# Limits and scaling of the order $\alpha^3$ energy: the lithium 2s–2p interval

## The energy and its dimensions

Lengths are measured in bohr, $a_0$, and energies in hartree, $E_h=\alpha^2m_ec^2$. The nucleus is a fixed point charge $Z$ with $Z\alpha\ll1$, and expectation values refer to an eigenstate $|0\rangle$ of the nonrelativistic Hamiltonian. We take as premise the quantum-electrodynamic shift of Araki and Sucher,

$$E=\alpha^3\left\{\frac{4Z}{3}\left(\frac{19}{30}-2\ln\alpha-\ln k_0\right)D+\left(\frac{164}{15}+\frac{14}{3}\ln\alpha\right)C-\frac{7}{6\pi}Q\right\},\tag{1}$$

$$D=\sum_i\langle\delta(\mathbf r_i)\rangle,\qquad C=\sum_{i<j}\langle\delta(\mathbf r_{ij})\rangle,\qquad Q=\sum_{i<j}\langle P(r_{ij}^{-3})\rangle .$$

We call the part with $D$ the nuclear term and the rest the pair term. The spin–orbit and tensor spin–spin terms of the anomalous moment average to zero over a fine-structure multiplet, so (1) is the shift of its centre of gravity.

With total electron momentum $\mathbf p$ and excitation energies $\omega_\mu$, the Bethe logarithm is

$$\ln k_0=\frac{1}{2\pi ZD}\sum_\mu|\langle\mu|\mathbf p|0\rangle|^2\,\omega_\mu\ln|2\omega_\mu|,\tag{2}$$

where $2\pi ZD$ equals the same sum without the logarithm. The Araki–Sucher distribution $P(r^{-3})$ is the limit $a\to0$ of

$$P_a(\mathbf r)=\frac{\theta(r-a)}{r^3}+4\pi(\gamma_E+\ln a)\,\delta(\mathbf r),\tag{3}$$

with $\theta$ the step function and $\gamma_E$ Euler's constant.

The quantities $D$, $C$ and $Q$ are inverse volumes. Since the reduced Compton wavelength is $\alpha a_0$, the combination $\alpha^3E_ha_0^3\langle\delta\rangle$ is $\alpha^2m_ec^2$ times the contact density times a cubed Compton wavelength. The unit of (1) is $\alpha^3E_h=\alpha^5m_ec^2$, or 0.0853 cm⁻¹.

## Small and large cutoff

Angular integration and one integration by parts give the Fourier transform

$$\tilde P_a(q)=\int e^{-i\mathbf q\cdot\mathbf r}P_a\,d^3r=4\pi\left[\frac{\sin qa}{qa}-\operatorname{Ci}(qa)+\gamma_E+\ln a\right].$$

The power series and the asymptotic series of the cosine integral yield

$$\frac{\tilde P_a}{4\pi}=\begin{cases}1-\ln q+(qa)^2/12+\dots,& qa\ll1,\\[2pt] \gamma_E+\ln a+\cos(qa)/(qa)^2+\dots,& qa\gg1.\end{cases}$$

The leading forms cross at $qa=e^{1-\gamma_E}$ = 1.53. At fixed $q$ the cutoff disappears as $a\to0$:

$$\tilde P(q)=4\pi(1-\ln q).\tag{4}$$

For the hydrogenic 1s density $Z^3e^{-2Zr}/\pi$, definition (3) gives $\langle P_a\rangle=4Z^3[E_1(2Za)+\gamma_E+\ln a]$, with $E_1$ the exponential integral. Its two regimes are

$$\frac{\langle P_a\rangle}{4Z^3}=\begin{cases}-\ln2Z+2Za+\dots,& Za\ll1,\\[2pt] \gamma_E+\ln a+e^{-2Za}/(2Za)+\dots,& Za\gg1,\end{cases}$$

and the leading forms cross at $2Za=e^{-\gamma_E}$ = 0.561. Thus $\langle P\rangle_{1s}=-4Z^3\ln2Z$, which is negative for $Z\ge1$ although $r^{-3}$ is positive. The correction linear in $a$ comes from the slope of the density at the origin. A cutoff at the Compton wavelength, $a=\alpha$, changes the magnitude by the fraction $2Z\alpha/\ln2Z$ to first order, or 2.4 percent at $Z=3$.

In (1), the delta function of $P_a$ adds $-\frac{14}{3}(\gamma_E+\ln a)$ to the coefficient of $C$. At $a=\alpha$ this cancels $\frac{14}{3}\ln\alpha$. The logarithm of the pair term is therefore that of an $r^{-3}$ interaction integrated outward from the Compton wavelength.

## Dilation and the two parameters

The distribution is not homogeneous. From (3),

$$P_a(\lambda\mathbf r)=\lambda^{-3}\left[P_{a/\lambda}(\mathbf r)+4\pi\ln\lambda\;\delta(\mathbf r)\right].$$

In the coordinates $Z\mathbf r_i$ the Hamiltonian becomes $Z^2(H_0+V/Z)$, where $H_0$ is a sum of hydrogen Hamiltonians and $V$ is the electron repulsion. Let a bar mark quantities calculated with $H_0+V/Z$. Then

$$D=Z^3\bar D,\quad C=Z^3\bar C,\quad Q=Z^3(\bar Q-4\pi\bar C\ln Z),\quad \ln k_0=\ln\bar k_0+2\ln Z .$$

Each $\ln Z$ joins a $\ln\alpha$. With $L=\ln(1/Z\alpha)$,

$$\frac{E}{\alpha^3}=\frac{4Z^4}{3}\left(\frac{19}{30}+2L-\ln\bar k_0\right)\bar D+Z^3\left[\left(\frac{164}{15}-\frac{14}{3}L\right)\bar C-\frac{7}{6\pi}\bar Q\right].\tag{5}$$

Apart from the prefactors there are two parameters: $Z\alpha$, which enters through $L$, and $1/Z$, which enters through the barred quantities.

## The interval at large $Z$

Let $\Delta$ denote the value for $1s^22p$ minus that for $1s^22s$. The two states differ in parity, so $V$ does not mix them. As $1/Z\to0$ each becomes a determinant of hydrogen orbitals. Evaluating (5) with these determinants defines the *hydrogenic model*.

### Nuclear term

For a determinant, (2) splits into one-electron sums. Transitions between occupied orbitals may be included, because the summand is odd in $\omega_\mu$ and they cancel in pairs. The 1s contributions then drop out of the interval, leaving

$$\Delta\bar D=-\frac1{8\pi},\qquad \Delta(\bar D\ln\bar k_0)=\frac{\beta_{2p}-\beta_{2s}}{8\pi},\qquad \beta=\sum g\ln|w| .$$

Here $w$ is a hydrogen transition energy in rydbergs and $g=\frac32fw^2$, with $f$ the oscillator strength. The hydrogen oscillator strengths to the shell $\nu\ne2$ give

$$g_{2s}=\frac{4(4w+3)\,u}{\nu^3w^3},\qquad g_{2p}=\frac{4(3w+2)\,u}{3\nu^3w^4},\qquad w=\frac14-\frac1{\nu^2},\qquad u=\left(\frac{\nu-2}{\nu+2}\right)^{2\nu}.$$

In the continuum $w=\frac14+k^2$, the factor $\nu^{-3}$ becomes $k\,dk$, and $u=e^{-(4/k)\arctan2k}/(1-e^{-2\pi/k})$. The weights add up to 1 for 2s and to 0 for 2p, as the sum rule below (2) requires. Summation gives $\beta_{2s}$ = 2.8118 and $\beta_{2p}$ = −0.03002. The nuclear term is

$$\Delta E_N=-\frac{\alpha^3Z^4}{3\pi}(L-b_N),\qquad b_N=\frac{\beta_{2s}-\beta_{2p}}2-\frac{19}{60},\tag{6}$$

with $b_N$ = 1.104.

### Pair term

For a pair operator $W$, the core pair is common to both states. The valence orbital $v$ contributes $2J_v-K_v$, where $J_v$ and $K_v$ are its direct and exchange integrals with a 1s orbital. The Fourier transforms of the spherically averaged orbital densities are

$$F_{1s}=\frac{16}{(4+q^2)^2},\qquad F_{2s}=\frac{(1-q^2)(1-2q^2)}{(1+q^2)^4},\qquad F_{2p}=\frac{1-q^2}{(1+q^2)^4}.$$

The squared transforms of the products $\psi_{1s}\psi_v$, averaged over direction, are

$$G_{2s}=\frac{32q^4}{(q^2+9/4)^6},\qquad G_{2p}=\frac{24q^2}{(q^2+9/4)^6}.$$

Parseval's theorem then gives

$$\Delta\sum_{i<j}\langle W\rangle=\frac1{2\pi^2}\int_0^\infty q^2\,\tilde W\left[2F_{1s}(F_{2p}-F_{2s})-G_{2p}+G_{2s}\right]dq .$$

The Coulomb kernel $\tilde W=4\pi/q^2$ yields the leading nonrelativistic interval, $464Z/3^8$ in unscaled units. The kernel $\tilde W=1$ yields $\Delta\bar C=-2/(243\pi)$. For the kernel (4), partial fractions reduce the logarithmic part to $\int_0^\infty\ln q\,dq/(q^2+s)=\pi\ln s/(4\sqrt s)$ and its derivatives in $s$, with the result

$$\Delta\bar Q=\frac1{243}\left(\frac{20224}{5}-5816\ln2-8\ln3\right),$$

which equals 0.01921. Insertion in (5) gives

$$\Delta E_{ee}=\frac{28\,\alpha^3Z^3}{729\pi}(L-b_{ee}),\qquad b_{ee}=\frac{82}{35}+\frac{243}{8}\Delta\bar Q,\tag{7}$$

with $b_{ee}$ = 2.926.

## Crossovers in $Z\alpha$

For $Z\alpha\to0$ the logarithms dominate. The nuclear term lowers the interval, the pair term raises it, and their ratio is

$$\frac{\Delta E_{ee}}{\Delta E_N}=-\frac{28}{243Z}\left[1-\frac{b_{ee}-b_N}{L}+O(L^{-2})\right].$$

The limit is thus approached as an inverse logarithm. Relative to the nonrelativistic interval, the nuclear term scales as $(Z\alpha)^3L$ and the pair term as $(Z\alpha)^3L/Z$.

As $Z\alpha$ grows, each term changes sign where $L$ equals its constant, at $Z=e^{-b}/\alpha$. For the pair term this is $Z$ = 7.34, and for the nuclear term $Z$ = 45.4, where $Z\alpha$ = 0.33. Both zeros belong to the order $\alpha^3$ energy of the hydrogenic model.

The first zero arises from the inhomogeneity of the distribution. In

$$\Delta Q=Z^3\left(\Delta\bar Q+\frac{8}{243}\ln Z\right)$$

the logarithm makes the negative Araki–Sucher contribution grow faster than the positive contribution of $C$, which is proportional to $Z^3$.

The plot below shows the $C$ and $Q$ contributions of (1) to the interval and their sum $\Delta E_{ee}$ in the hydrogenic model, each divided by $Z^3$, against $Z$ at fixed $\alpha$. On this scale the contact part is constant, while the Araki–Sucher part falls linearly in $\ln Z$. The two cancel at $Z$ = 7.34, beyond which the pair term lowers the interval.

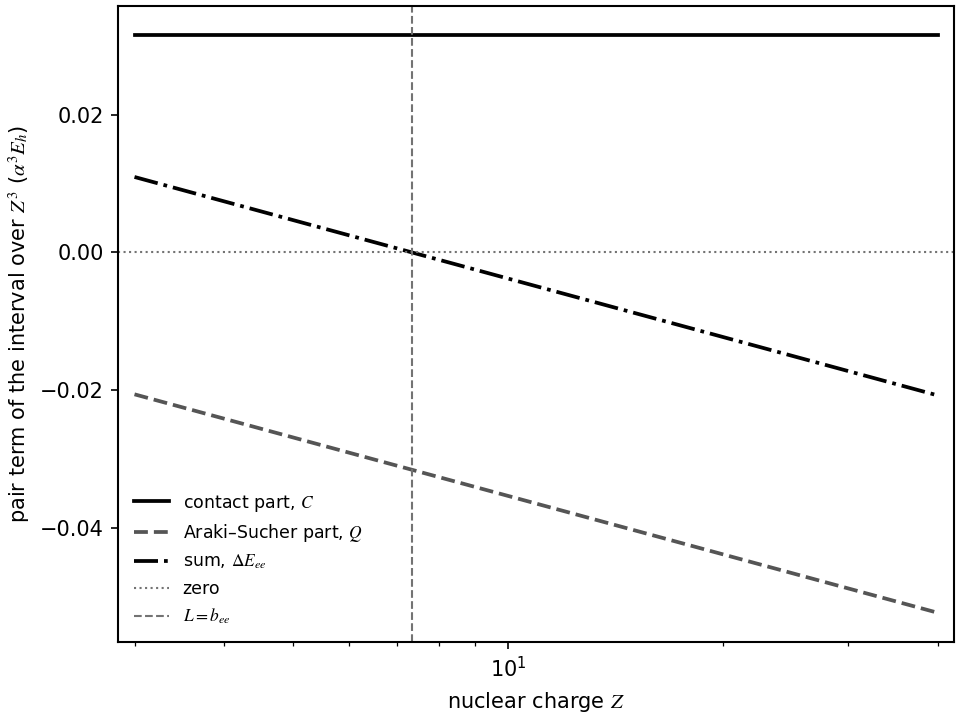

## The first correction in $1/Z$

By (5), a correction of relative order $1/Z$ to the nuclear term is of the same order as the pair term. We derive it for the coefficient of $L$, writing

$$\Delta\bar D=-\frac1{8\pi}\left[1-\frac{\kappa}{Z}+O(Z^{-2})\right].$$

Add a potential $\epsilon\sum_i\delta(\mathbf r_i)$ to the scaled Hamiltonian and work to first order in $\epsilon$. The $1/Z$ coefficient of $\bar D$ is the mixed derivative of the energy with respect to $\epsilon$ and $1/Z$, so it equals the $\epsilon$ derivative of the first-order repulsion energy.

The 2p orbital vanishes at the origin and is unchanged. An s orbital of energy $e_n$ becomes $\psi+\epsilon\chi$, where $\chi$ is orthogonal to $\psi$ and

$$\left(-\tfrac12\nabla^2-\frac1r-e_n\right)\chi=\left[\psi(0)^2-\delta(\mathbf r)\right]\psi .$$

For $\psi(0)>0$, substitution verifies the solutions

$$\chi_{1s}=\frac{e^{-r}}{2\pi\sqrt\pi}\left[-\frac1r+2(\ln2r+\gamma_E)+2r-5\right],$$

$$\chi_{2s}=\frac{e^{-r/2}}{2\pi\sqrt{8\pi}}\left[-\frac1r+(2-r)(\ln r+\gamma_E)-\frac32+\frac{13r}{4}-\frac{r^2}{4}\right].$$

With the direct and exchange integrals now taken for $W=1/r_{12}$,

$$\kappa=8\pi\,\frac{d}{d\epsilon}\left(2J_{2p}-2J_{2s}+K_{2s}-K_{2p}\right)\Big|_{\epsilon=0}.$$

The direct integrals contribute 0.495 through $\chi_{1s}$ and 2.935 through $\chi_{2s}$. The 2s and 2p exchange terms contribute -0.279 and -0.431. The total is $\kappa$ = 2.719.

Collecting the terms in $L$ from (5) gives the logarithmic part of the interval through order $Z^3$:

$$\Delta E_{\log}=-\frac{\alpha^3Z^4L}{3\pi}\left[1-\frac{Z_*}{Z}+O(Z^{-2})\right],\qquad Z_*=\kappa+\frac{28}{243}.\tag{8}$$

The correction equals the leading term at $Z_*$ = 2.83. Screening of the density at the nucleus supplies 96 percent of $Z_*$, and the pair term supplies the rest.

The premises of the two expansions combine to $Z_*\ll Z\ll1/\alpha$. The parameters $Z_*/Z$ and $Z\alpha$ are equal at $Z=\sqrt{Z_*/\alpha}$ = 19.7, where both are 0.14.

## A diffuse 2p electron

To vary the ratio of orbital sizes, take a model with hydrogenic 1s orbitals of charge $\zeta$ and a 2p orbital of charge $\eta=t\zeta$, with $0<t\le1$. The orbitals are orthogonal by parity. The core–valence parts of $C$ and $Q$ are

$$C_{cv}=\frac{\zeta^3\eta^5}{\pi(2\zeta+\eta)^5},\qquad Q_{cv}=2J-K,$$

$$J=\frac2\pi\int_0^\infty q^2(1-\ln q)\,F_{1s}(q/\zeta)\,F_{2p}(q/\eta)\,dq,\qquad K=4\pi C_{cv}\left[\frac65-\ln\left(\zeta+\frac\eta2\right)\right].$$

The form of $K$ follows by averaging (4) with the exchange weight $q^4/[q^2+(\zeta+\eta/2)^2]^6$.

For $t\ll1$, expand $F_{1s}(q/\zeta)=1-q^2/(2\zeta^2)+\dots$. Both resulting integrals converge, because $F_{2p}$ falls as $q^{-6}$, and

$$J=\frac{\eta^3}{24}-\frac{\eta^5}{8\zeta^2}\left(\ln\eta+\frac56\right)+\dots$$

The first term is the ordinary expectation value of $r^{-3}$ in the 2p orbital. The core–valence pair energy becomes

$$E_{cv}=-\frac{7\alpha^3\eta^3}{72\pi}\left\{1-\frac32t^2\left[\ln(\zeta\alpha t^2)+\frac{547}{105}\right]+\dots\right\}.\tag{9}$$

At fixed $\zeta$, the contact and exchange terms vanish as $t^5$, whereas the direct Araki–Sucher term vanishes as $t^3$. The limiting pair energy of a diffuse 2p electron therefore comes from the $r^{-3}$ tail and contains no $\ln\alpha$.

## Numbers for lithium and its ions

The table gives the hydrogenic model, (6) and (7), with energies in cm⁻¹. The pair term is also split into the contributions of $C$ and $Q$ in (1), with lengths in bohr.

| $Z$ | $\Delta E_N$ | $C$ part | $Q$ part | $\Delta E_{ee}$ | $Z_*/Z$ |
|---|---|---|---|---|---|
| 3 | −1.99 | 0.0726 | −0.0474 | 0.0252 | 0.945 |
| 10 | −137 | 2.69 | −3.01 | −0.322 | 0.283 |
| 20 | −1190 | 21.5 | −29.9 | −8.36 | 0.142 |

At $Z=3$ the logarithm is $L$ = 3.82. The constants cancel 29 percent of it in the nuclear term and 77 percent in the pair term. The Araki–Sucher contribution cancels 65 percent of the contact contribution, so the pair term is still positive. At $Z=10$ it has changed sign.

For a two-charge model of the lithium 2p state, assume $\zeta$ = 3 and $\eta$ = 1, the nuclear charge without and with full screening by the core. Numerical integration of $J$ gives $E_{cv}$ = −0.00308 cm⁻¹ for this model, compared with −0.00264 cm⁻¹ from the leading term of (9).

Neutral lithium has $Z\alpha$ = 0.0219 and satisfies the premise of (1), but its $Z$ exceeds the crossover value $Z_*$ by less than a tenth: the correction in (8) cancels 94.5 percent of the leading logarithmic term. The first row of the table is thus a result of the hydrogenic model and does not determine the shift of the neutral atom, for which $Z_*/Z$ is not a small parameter.